**Porosity and surface area of a random aerogel during atomic layer deposition**

A coating changes the internal surface of a porous body in two opposite ways. It enlarges each convex particle, and it buries surface where neighbouring particles meet. For randomly placed spheres both effects follow from a single probability, which gives the porosity and the area at every coating thickness.

**1. Premises and conventions**

The porosity ε is the mean pore volume per total volume of the body, and ε₀ is its value before coating. The area s is the mean area of the pore–solid boundary per total volume, so it has the dimension of an inverse length. The total volume is fixed. The derivation uses five premises.

(a) The particle centres form a homogeneous Poisson process of number density n: the numbers of centres in disjoint regions are independent, and the number in a region of volume v has a Poisson distribution with mean nv.

(b) Each centre carries a sphere of radius R. Spheres may overlap, and the bare solid is their union. The centres stay fixed during coating, and any supports that hold them are assigned neither volume nor surface.

(c) The pore space is fully accessible. Every point of the boundary receives a saturating dose in every cycle, including boundary in narrow gaps and in cavities that the model geometry encloses. The precursor molecules are treated as points.

(d) After growth of a thickness h, the coated solid consists of all points at a distance of at most h from the bare solid.

(e) Each cycle adds the same thickness g, from the first cycle onward, on the bare particles as well as on the film. After N cycles h = Ng.

Premises (d) and (e) are compatible. Suppose a point lies at a distance of at most h + g from the bare solid. On the straight segment from that point to the nearest point of the solid there is a point within h of the solid and within g of the starting point. Conversely, the triangle inequality places every point within g of the h-coated solid at a distance of at most h + g from the bare solid. Coating by h and then by g therefore gives the same body as coating by h + g.

**2. The coated solid is again a union of spheres**

Let p be a point and c a centre. The distance from p to the sphere of radius R about c is the larger of 0 and |p − c| − R. This distance is at most h precisely when |p − c| ≤ R + h. A point belongs to the coated solid if this condition holds for at least one centre. The coated solid is therefore the union of spheres about the same centres with the radius

r = R + h.  (1)

The density n is unchanged. Coating moves the system through a family of Poisson sphere models with r as the single variable.

**3. Porosity**

A point p lies in the pore space if no centre lies within the distance r of it. The ball of radius r about p has the volume v = 4πr³/3, so what is needed is the probability that this ball contains no centre.

This probability follows by placing M independent, uniformly distributed centres in a volume M/n. Each centre misses the ball with probability 1 − nv/M, and all of them miss it with probability (1 − nv/M)^M. As M grows at fixed n, this tends to exp(−nv), the zero-count probability of the Poisson distribution. Because the process is homogeneous, the probability is the same for every p and equals the mean pore fraction:

ε(h) = exp[−(4π/3) n (R + h)³].  (2)

At h = 0 this gives ε₀ = exp(−κ), with

κ = (4π/3) n R³ = ln(1/ε₀).  (3)

The number κ is the mean number of centres in a volume equal to that of one bare sphere. Since (4π/3) n (R + h)³ = κ(1 + h/R)³, equation (2) becomes

ε(h) = ε₀^[(1 + h/R)³].  (4)

The initial porosity and the particle radius thus fix the whole porosity curve.

**4. Surface area**

The area can be counted directly. One sphere of radius r has the surface 4πr². A point on this surface is exposed if no other centre lies within r of it. By the Slivnyak–Mecke theorem for a Poisson process, fixing one centre leaves the others distributed as a Poisson process of the same density n. The probability that the surface point is exposed is therefore again exp(−4πnr³/3) = ε. Curves where two spheres intersect have zero area, so no area is counted twice. With n spheres per unit volume,

s(h) = 4πn(R + h)² ε(h).  (5)

Differentiation of (2) gives the same expression:

−dε/dh = 4πn(R + h)² exp[−(4π/3) n (R + h)³] = s(h).  (6)

Equation (6) is the volume balance of the coating: to first order in dh, a layer of thickness dh takes the volume s dh from the pores. In terms of the initial data,

s(h) = (3κ/R)(1 + h/R)² ε₀^[(1 + h/R)³].  (7)

**5. Position and height of the area maximum**

Take the logarithm of (5) and differentiate with respect to h, using dr/dh = 1:

d(ln s)/dh = 2/r − 4πnr².  (8)

The first term is the relative growth of the surface of one sphere. The second is the relative loss by burial, since d(ln ε)/dh = −4πnr². The right-hand side decreases strictly as r increases, from large positive values at small r to negative values at large r. It has one zero, and s has its maximum there:

r*³ = 1/(2πn).  (9)

Insertion into (2) gives the exponent (4π/3)n/(2πn) = 2/3. The porosity at the maximum is

ε* = exp(−2/3).  (10)

Neither R nor n remains in this value. Its numerical size is 0.5134.

The thickness at the maximum follows from (3) and (9), which together give (r*/R)³ = 2/(3κ):

h* = R{[2/(3κ)]^(1/3) − 1}.  (11)

A coating starts at h = 0, so it passes through the maximum if h* > 0. This requires κ < 2/3, or ε₀ > exp(−2/3). If ε₀ ≤ exp(−2/3), the slope (8) is negative for every h > 0, and the area falls throughout the coating.

The height of the maximum follows from (5), (9) and (10):

s* = 4πn(2πn)^(−2/3) exp(−2/3) = (16πn)^(1/3) exp(−2/3).  (12)

The last step uses (4πn)³/(2πn)² = 16πn.

**6. The path in the plane of porosity and area**

The thickness can be eliminated. Equation (2) gives r = [3 ln(1/ε)/(4πn)]^(1/3). Substitution into (5) yields

s = (36πn)^(1/3) ε [ln(1/ε)]^(2/3).  (13)

The density of centres sets the scale of this curve, while R sets the starting point on it. Two bodies with equal n and different initial radii follow the same curve, and the body with smaller particles starts at the higher porosity. The factor ε[ln(1/ε)]^(2/3) contains no material parameter, which is why ε* has the same value for all members of the family.

**7. Long overlapping fibres**

The same argument applies to infinitely long straight fibres of radius R whose axes form a homogeneous Poisson process of lines. Let L be the axis length per total volume. Premises (c) to (e) are retained, and coating again replaces R by r = R + h.

Consider first axes with one common direction. A prism of unit cross-section along this direction contains as much axis length per unit height as there are axes crossing its cross-section. The number of axes per perpendicular area therefore equals L. A point is in the pore space if no axis passes within r of it, that is, if no axis crosses a disc of area πr². The mean number of such crossings is πLr².

For several directions with length densities L₁, L₂, … the independent Poisson counts add, and their total mean is πr²(L₁ + L₂ + …) = πLr². A continuous distribution of directions replaces the sum by an integral with the same result. Hence

ε = exp(−πLr²) = ε₀^[(1 + h/R)²],  (14)

s = −dε/dh = 2πLr ε.  (15)

Equation (15) also agrees with the direct count: the lateral area 2πrL per volume is multiplied by the exposed fraction ε.

The condition for the maximum is now

d(ln s)/dh = 1/r − 2πLr = 0,  (16)

so r*² = 1/(2πL), and the porosity at the maximum is exp(−1/2), or 0.6065. The left-hand side of (16) decreases strictly with r, which confirms a maximum. Coating reaches it from the bare fibres if ε₀ > exp(−1/2).

The two values differ because the area of a sphere grows as r² and that of a fibre as r. In both cases ln(1/ε) is proportional to a power r^d, with d = 3 for spheres and d = 2 for fibres, and s is proportional to r^(d−1)ε. The maximum then lies at ln(1/ε) = (d − 1)/d. A fibre network therefore reaches its largest area at a higher porosity than a sphere network.

Sphere and fibre networks are compared in the figure by their area as a function of porosity, each divided by its own maximum, so that neither the radius nor the density of centres or axes enters. Coating moves a body along its curve from right to left. The area of the fibres peaks at ε = 0.607 and that of the spheres at ε = 0.513; a body that starts to the left of its peak only loses area.

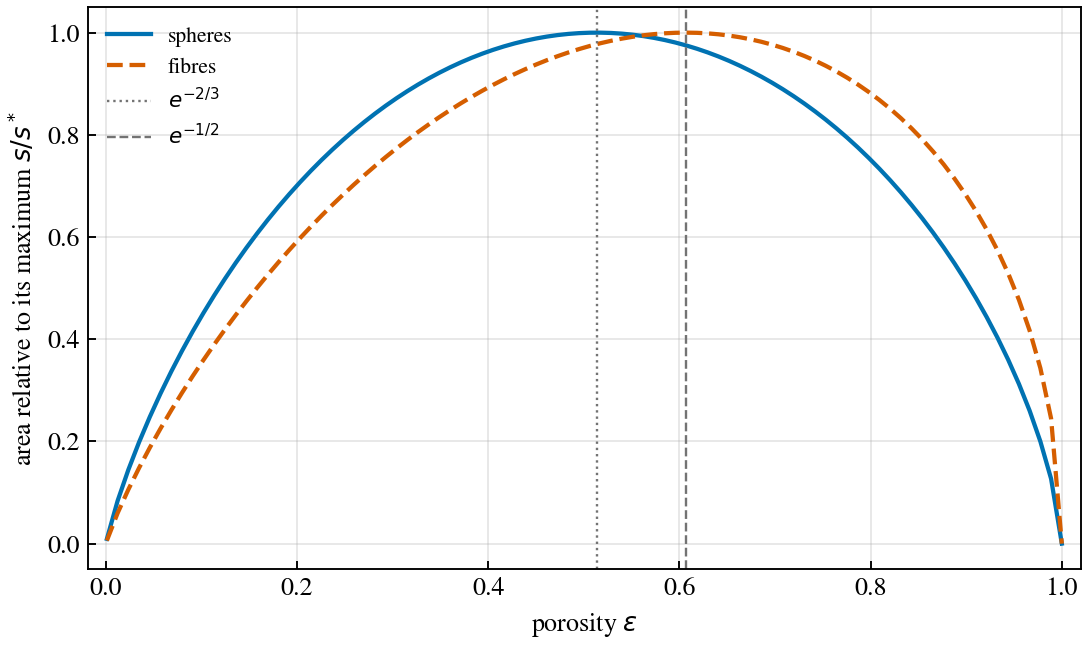

**8. Film mass added in one cycle**

Let ρ be the mass density of the film, taken as constant. The film mass per total volume added in cycle N is

m_N = ρ[ε((N − 1)g) − ε(Ng)].  (17)

By (6), this equals ρ times the integral of s over the thickness grown in that cycle. The ratio m_N/(ρg) is therefore the mean area during the cycle, and m_N cannot exceed ρgs*. Summation over the cycles cancels all intermediate porosities and leaves the total film mass per volume, ρ[ε₀ − ε(Ng)].

If the film composition is constant and each metal atom in the film comes from one precursor molecule, the number of precursor molecules that react in a cycle is proportional to m_N. The precursor demand then rises and falls with the mean area.

**9. Illustration: HfO₂ in a sparse silica nanoparticle network**

Consider a model network of silica spheres with initial porosity ε₀ = 0.95. The assumed parameters are a particle radius R = 5 nm, a growth per cycle g = 0.1 nm and an HfO₂ film density ρ = 9 g/cm³. The results belong to this model.

Equation (3) gives κ = 0.05129 and a density of centres n = 9.80 × 10¹⁶ cm⁻³. The initial area from (5) is 29.2 m² per cm³ of total volume.

Since ε₀ exceeds exp(−2/3), the area first rises. Equation (11) places the maximum at h* = 6.76 nm, which is reached during cycle 68. There the area is s* = 87.3 m²/cm³, or 2.99 times the initial area. The film then fills a fraction ε₀ − ε* = 0.437 of the total volume and has a mass of 3.93 g per cm³ of total volume.

The table follows the coating. Its last column is the film mass added in the next cycle, from (17).

| Completed cycles | h (nm) | ε | s (m²/cm³) | Next-cycle mass (g/cm³) |
|---|---|---|---|---|
| 0 | 0 | 0.95 | 29.2 | 0.0268 |
| 40 | 4 | 0.741 | 73.9 | 0.0669 |
| 80 | 8 | 0.406 | 84.5 | 0.0758 |
| 120 | 12 | 0.133 | 47.4 | 0.0421 |

The maximum lies between the second and third rows. Under the one-molecule-per-atom premise of Section 8, the cycle that follows the third row consumes 2.83 times as much precursor as the first cycle. A dose that contains only as many precursor molecules as react in the first cycle would therefore leave this later cycle unsaturated and violate premise (c).